Student: I have a tin methanesulfonate bath on one side of a porous plug and 3 M KCl on the other. Why should there be a potential difference between two liquids when no current flows?

Lecturer: Because the ions diffuse at different rates, and a field must arise that keeps the total current at zero. Call the bath a and the KCl solution b. We want Δ = φ_b − φ_a, where φ is the electric potential in the liquid. The coordinate x runs from a to b, and outside the junction each liquid is uniform.

Student: Before any algebra, tell me what you are assuming.

Lecturer: Seven premises.

1. Temperature T and pressure are uniform, and both liquids have the same solvent.
2. The salts and the acid are fully dissociated, and the ions do not react or form complexes in the junction.
3. The solutions are ideal: μ_i = μ_i° + RT ln(c_i/c°), with the same μ_i° throughout. Here c_i is the molar concentration of ion i and c° the standard concentration.
4. Each ion moves relative to the liquid in proportion to the force on that ion, with a constant mobility.
5. The liquid is electrically neutral in the concentration sums: Σ z_i c_i = 0, where z_i is the signed charge number.
6. The external circuit is open.
7. The composition in the junction is a linear mixture of the two end compositions.

The mobility u_i is the conventional electrical one: speed per unit field, a positive quantity for cations and anions alike. In a field E = −dφ/dx and a uniform liquid, the drift velocity is therefore sgn(z_i) u_i E.

Student: That covers an electric force. Diffusion has no electric force behind it, so how can the same mobility describe it?

Lecturer: Premise 4 speaks of the total force. Per mole of ion i it is minus the gradient of the electrochemical potential:

f_i = −d(μ_i + z_i Fφ)/dx.

Write the velocity relative to the liquid as M_i f_i. In a uniform liquid f_i = z_i F E, and the velocity must equal sgn(z_i) u_i E. Hence

M_i = sgn(z_i) u_i/(z_i F) = u_i/(|z_i| F).

This coefficient now multiplies the whole force. By premise 3, c_i dμ_i/dx = RT dc_i/dx. If the liquid itself moves with velocity v, the molar flux is

J_i = c_i v − [u_i/(|z_i| F)] [RT dc_i/dx + z_i F c_i dφ/dx].

Student: You kept the flow velocity v. If liquid seeps through my plug, does it shift the potential?

Lecturer: Form the current density and see:

j = F Σ z_i J_i
  = F v Σ z_i c_i − RT Σ sgn(z_i) u_i dc_i/dx − F (dφ/dx) Σ |z_i| u_i c_i.

The first sum vanishes by neutrality. Flow carries equal amounts of positive and negative charge, so v drops out of the current at a given composition profile.

Student: Tin carries two charges. Why does the diffusion term hold just the sign of z_i, while the field term holds its magnitude?

Lecturer: Count the factors. In the diffusion term, the charge per mole gives z_i F and the response coefficient gives u_i/(|z_i| F). Their product is sgn(z_i) u_i. For Sn²⁺ the charge doubles the current per mole, and the factor 1/|z_i| halves the response to a molar force, at given u_i. In the field term the force brings one more factor z_i F, so the product is F |z_i| u_i. That is also why F Σ |z_i| u_i c_i is the conductivity.

Student: Now you will set j to zero. But the ions are still diffusing, so this is no equilibrium. What entitles you to do it?

Lecturer: Charge conservation, not equilibrium. In one dimension it reads ∂ρ/∂t + ∂j/∂x = 0, with ρ the charge density. Premise 5 sets ρ to zero in this balance, so j has the same value at every x. Premise 6 makes that value zero. The separate fluxes J_i may remain finite; it is their charge-weighted sum that vanishes.

Student: If ρ is zero, Gauss's law gives a field that does not vary along x. Yours will vary.

Lecturer: Premise 5 drops the net charge from the concentration sums and from the charge balance. The potential is then determined by j = 0. Gauss's law can afterwards be used to find the small imbalance belonging to a given field, but it is not used to find the field. "Small" here is what the premise means: small compared with the ionic charge densities that enter the sums.

With j = 0 we obtain

dφ/dx = −(RT/F) [Σ sgn(z_i) u_i dc_i/dx] / [Σ |z_i| u_i c_i].

The denominator is positive, since every term in it is non-negative and ions are present everywhere.

Student: To integrate that, you need every concentration profile. Diffusion might produce any shape.

Lecturer: That is where premise 7 enters. Let ξ be the fraction of liquid b in the mixture, rising smoothly from 0 at a to 1 at b. Then

c_i = c_ia + ξ (c_ib − c_ia).

Both end solutions are neutral, so this mixture is neutral at every ξ. Define three sums:

S_a = Σ |z_i| u_i c_ia,
S_b = Σ |z_i| u_i c_ib,
N = Σ sgn(z_i) u_i (c_ib − c_ia).

The gradient sum becomes N dξ/dx, and the denominator becomes S_a + ξ (S_b − S_a). Therefore

Δ = −(RT/F) N ∫₀¹ dξ/[S_a + ξ (S_b − S_a)].

Student: Must ξ itself be proportional to x?

Lecturer: No. The factor dξ/dx was absorbed when x was replaced by ξ as the integration variable. The thickness of the junction and the shape of ξ(x) have both disappeared. What must be linear is the dependence of all concentrations on one common mixing fraction.

For S_b different from S_a, an antiderivative of the integrand is

ln[S_a + ξ (S_b − S_a)]/(S_b − S_a).

Taking it between 0 and 1 gives ln(S_b/S_a)/(S_b − S_a). The minus sign in front inverts the argument of the logarithm, and we reach the Henderson potential:

φ_b − φ_a = (RT/F) × [N/(S_b − S_a)] × ln(S_a/S_b).

Written out in full:

φ_b − φ_a = (RT/F)
  × [Σ sgn(z_i) u_i (c_ib − c_ia)] / [Σ |z_i| u_i (c_ib − c_ia)]
  × ln{[Σ |z_i| u_i c_ia] / [Σ |z_i| u_i c_ib]}.

Student: Suppose my two liquids have equal conductivity. Then you divide by zero.

Lecturer: Go back to the integral. For S_b = S_a its integrand is the constant 1/S_a, so

Δ = −(RT/F) N/S_a.

The general expression has the same limit, because ln[S_a/(S_a + B)]/B tends to −1/S_a as B tends to zero.

There is a form that makes this plain. Define the logarithmic mean

L = (S_b − S_a)/ln(S_b/S_a), with L = S_a when the two sums are equal.

Then

Δ = −(RT/F) N/L.

The integral shows that 1/L is the average of 1/S over the mixing fraction. Hence L lies between S_a and S_b, and nothing diverges when they approach each other.

Student: I would trust it more if it passed a case I can check by hand.

Lecturer: Take one salt with z = +1 and z = −1, mobilities u₊ and u₋, and concentrations c_a and c_b. The difference c_b − c_a cancels from the prefactor:

Δ = (RT/F) [(u₊ − u₋)/(u₊ + u₋)] ln(c_a/c_b).

If the cation is the faster ion and a is more concentrated, Δ is positive. The field then points from b back to a. It slows the cations leaving a and speeds up the anions, which is what zero current demands. Equal mobilities give Δ = 0.

Student: And if I label the liquids the other way round?

Lecturer: N and S_b − S_a both change sign, so their ratio stays. The logarithm changes sign, and with it Δ, as a potential difference must.

Student: Then put in my bath.

Lecturer: The temperature is 298 K. The bath contains 200 mol/m³ of tin(II) methanesulfonate and 1000 mol/m³ of free methanesulfonic acid. Each formula unit of the tin salt releases two anions, and each unit of acid releases one. Neutrality therefore gives 1400 mol/m³ of methanesulfonate. The reference side is 3 M KCl, or 3000 mol/m³ of each ion.

For the mobilities I use assumed model parameters, in mm²/(V·s):

H⁺: 0.36
Sn²⁺: 0.05
CH₃SO₃⁻: 0.05
K⁺: 0.076
Cl⁻: 0.079

The potential we calculate is therefore the model's.

The conductivity sums are

S_a = 2 u(Sn²⁺) c(Sn²⁺) + u(H⁺) c(H⁺) + u(CH₃SO₃⁻) c(CH₃SO₃⁻)
  = 4.50 × 10⁻⁴ mol/(m·V·s),

S_b = [u(K⁺) + u(Cl⁻)] c(KCl)
  = 4.65 × 10⁻⁴ mol/(m·V·s).

For N, the KCl ions enter with their b concentrations and the bath ions with a minus sign:

N = [u(K⁺) − u(Cl⁻)] c(KCl) − [u(Sn²⁺) c(Sn²⁺) + u(H⁺) c(H⁺) − u(CH₃SO₃⁻) c(CH₃SO₃⁻)]
  = −3.09 × 10⁻⁴ mol/(m·V·s).

The three factors of the result are

RT/F = 25.7 mV,
N/(S_b − S_a) = −20.6,
ln(S_a/S_b) = −0.0328.

Their product is

φ_b − φ_a = 17.3 mV.

The KCl solution is at the higher potential.

Student: That middle factor worries me. The two sums differ by less than a twentieth, so you are dividing by a small difference. Does a slight change in one mobility not throw the answer anywhere?

Lecturer: The logarithm is small for the same reason, and the two compensate. Use Δ = −(RT/F) N/L. Here L = 4.57 × 10⁻⁴ mol/(m·V·s), which lies between S_a and S_b.

This form also splits Δ into one term per ion, −(RT/F) sgn(z_i) u_i (c_ib − c_ia)/L. In mV:

H⁺: 20.21
Sn²⁺: 0.56
CH₃SO₃⁻: -3.93
K⁺: -12.80
Cl⁻: 13.30

The proton term is the largest in magnitude. The K⁺ and Cl⁻ terms have opposite signs and leave a sum of 0.51 mV, because their assumed mobilities are close.

The plot below shows Δ for linear mixing against the KCl concentration, with the bath kept at 200 mol/m³ of tin salt and 1000 mol/m³ of acid, the temperature at 298 K and the mobilities as assumed above. Δ falls as the KCl solution becomes more concentrated, and it passes smoothly through 2900 mol/m³, where S_a = S_b and the small difference you worry about vanishes.

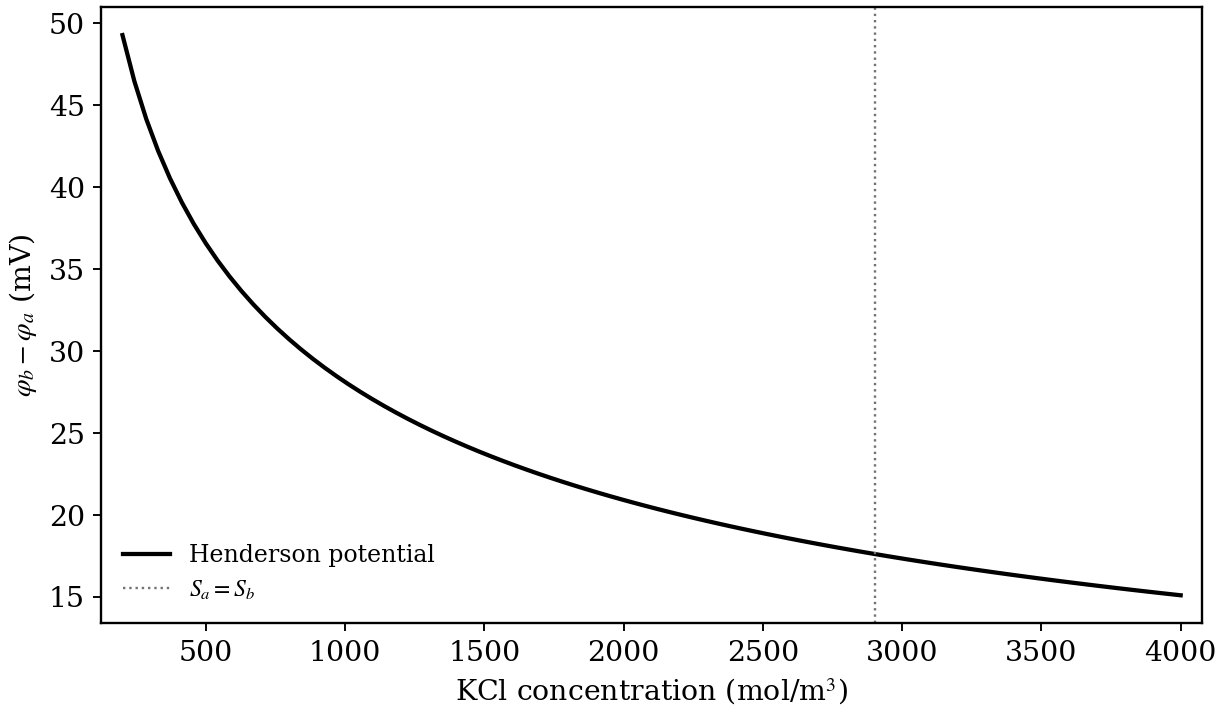

Student: You said the linear mixture was a premise. Show me that it matters. Otherwise I could drop it from the list.

Lecturer: Keep the same two liquids, and let the bath ions fade faster along a path parameter η:

c_i = (1 − η)² c_ia + η c_ib, with η from 0 to 1.

Each end composition is multiplied by a common factor, so this path is neutral too. With P_a = Σ sgn(z_i) u_i c_ia and P_b = Σ sgn(z_i) u_i c_ib, the zero-current equation gives

Δ′ = −(RT/F) ∫₀¹ [P_b − 2(1 − η) P_a]/[(1 − η)² S_a + η S_b] dη.

Numerical integration yields Δ′ = 21.0 mV, larger than the value for linear mixing. The end compositions alone do not determine the potential here; the path between them is part of the answer. Premise 7 stays on the list.

Student: Last objection. My voltmeter is connected to a tin electrode and a reference electrode, not to two liquids. Which way do I correct the reading?

Lecturer: Let both leads be of the same metal, and let V be the potential of the lead at the tin electrode minus that of the lead at the reference electrode. Go from one lead to the other through the cell:

V = [φ(tin lead) − φ_a] + [φ_a − φ_b] + [φ_b − φ(reference lead)].

The first and last brackets together are the electrode contribution V_el. The middle bracket is −Δ. Thus

V = V_el − Δ, or V_el = V + Δ.

For this model bath, add 17.3 mV to the reading to obtain the electrode contribution without the liquid junction.